A spectrum answers two different questions about light passing through a substance. Which colours does it absorb? That is read along the horizontal axis, as an energy. And how strongly does the light take hold at each one? That is read upwards, from the size of each line. In the calculated spectra below, the two answers are tied together like the two ends of a seesaw.

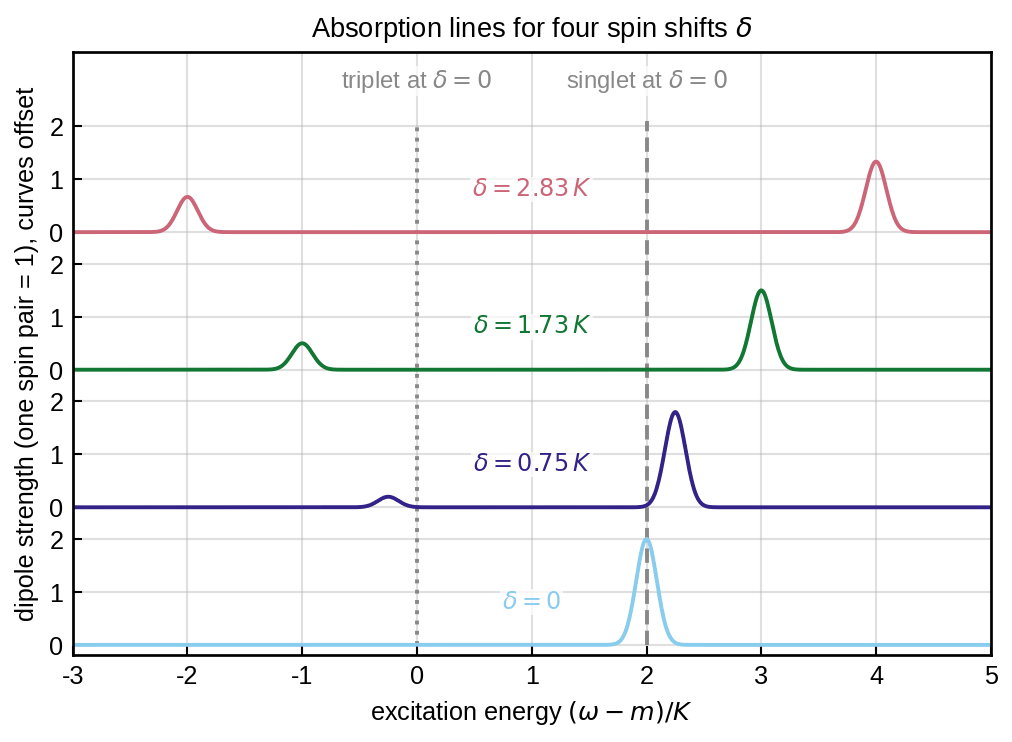

The model behind the curves contains a single kind of event: light lifts an electron from a full level to an empty one. Electrons have a property called spin, which can be "up" or "down", so the jump comes in two versions. Each version makes electric charge slosh back and forth, and the sloshing charge pushes on both versions. The strength of that push is an energy called $K$, and one square along the horizontal axis is one $K$. The zero there is only a reference energy, $m$, so a line to its left still costs energy.

Start with the bottom curve, where the two versions cost the same. If they slosh in step, light can drive them, and a line stands on the dashed marker. If they slosh in opposition, their charges cancel and light has nothing to grip. That motion belongs at the dotted marker, where the curve stays flat.

Now let magnetic surroundings make the up jump dearer by an amount $\delta$ and the down jump cheaper by the same amount. The cancellation is no longer perfect, and a second line appears. Going up the figure, the two lines move apart and become more alike in size.

Here is the seesaw. Treat each line as a weight, as heavy as the line is tall, and put the pivot at the dashed marker. In the top curve, the left line sits four squares from the pivot and the right line two. For balance, the line twice as far out must be half as tall. Check the heights: it is. In the green curve the distances are three squares and one, so you can predict how the heights compare before you look.

Why should it balance? Light pushes equally on the up and down versions, so it always tries to start the in-step motion. One half of that motion has become dearer by $\delta$, the other cheaper by $\delta$, and its average cost has not changed. The spectrum shows this same average split into two lines, each counting according to its strength. The lines may wander, but their balance point cannot.

This makes the seesaw useful. Suppose you were given only the top curve, with the markers erased and no idea how large $K$ was. Find two points on the energy axis:

- **The midpoint** between the lines, which uses their positions alone. It is the average cost of the two jumps when each feels only the push of its own sloshing charge.
- **The balance point**, which also uses their strengths. It is the average cost when the jumps move in step, so that each feels its partner's push as well.

The difference between the two points is the partner's push, and that is exactly $K$. For the top curve, the midpoint is

$$\frac{-2+4}{2}=1,$$

while the balance point is at 2. They lie one square apart. Try the green or the dark blue curve: the lines stand elsewhere, but the same two points come out.

So an electrical push inside the substance can be found without removing the magnetic surroundings, by combining *where* light is absorbed with *how strongly*. Two practical details matter. All the lines here were drawn equally wide, so height is a fair measure of strength; with unequal widths, you would compare areas. And the strength shown is the light's grip on the charge. The absorption recorded in a laboratory also grows with the energy of the light, so that factor must be divided out first.

The exact balance belongs to this simplified model, with one pair of jumps and a push $K$ that the surroundings leave unchanged. In a real substance other jumps can join in, and two lines alone need not then reveal $K$ so neatly.